Three polarizable atoms at the corners of an equilateral triangle of side $R$ share a free energy $F_3$ that belongs to no pair. It is calculated as a sum over equally spaced imaginary frequencies, numbered $n=0,\pm1,\pm2,\dots$, with a spacing proportional to the temperature $T$. The sum works like an area built from strips. On the scale where the summed function keeps a fixed shape, each strip has width $R/\ell_T$, where $\ell_T=\hbar c/(2\pi kT)$ is about 1.2 µm at 300 K.

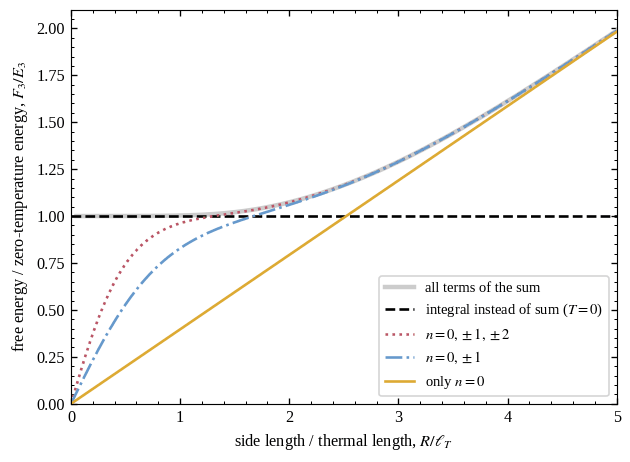

The grey curve uses all strips, the coloured ones only the first few. The energy $E_3$ is the exact area, the limit of infinitely narrow strips at $T=0$. The atoms are far enough apart for their static polarizabilities to suffice, and $kT$ is far below their excitation energies.

**Prediction: cool the atoms from 300 K to 150 K, and keep the horizontal axis in units of the 300 K thermal length.**

Halving $T$ halves the strip width, and so does halving $R$. Since $E_3$ does not depend on $T$, each new curve at side $R$ must have the height that the present one has at $R/2$. The whole drawing stretches sideways by a factor of two, and only the dashed line looks the same.

Find where the yellow line crosses the dashed one and double that distance. The new crossing should sit practically at the right edge of the frame. The grey curve, which now ends near 2, should end at the height it now has directly above the old crossing, about 1.17. The long flat stretch on the left also doubles in length, so the zero-temperature result holds for triangles twice as large.

The truncated sums get worse. Take side 2. At present the blue curve runs just below the grey one there, so three terms ($n=0,\pm1$) are nearly enough. After cooling, the heights at side 2 are those now found at side 1. Grey is at 1.00, but blue has dropped to about 0.83, and even the dotted curve misses about 4%. The strips have become narrower while their number stayed the same, so part of the area is left uncovered.

How many terms would repair this? What counts is the reach, the largest $n$ times the strip width. Blue has merged with grey at side 3, and dotted has very nearly done so at side 1.5. Both have a reach of 3:

$$1\times3=2\times1.5=3.$$

The cooled triangle of side 2 has strips of width 1, so the sum should run to $n=\pm3$, seven terms in all. Each further halving of the temperature doubles the largest $n$ required. Temperature sets the strip width, and the cutoff in $n$ must grow as $1/T$ to keep the same area covered.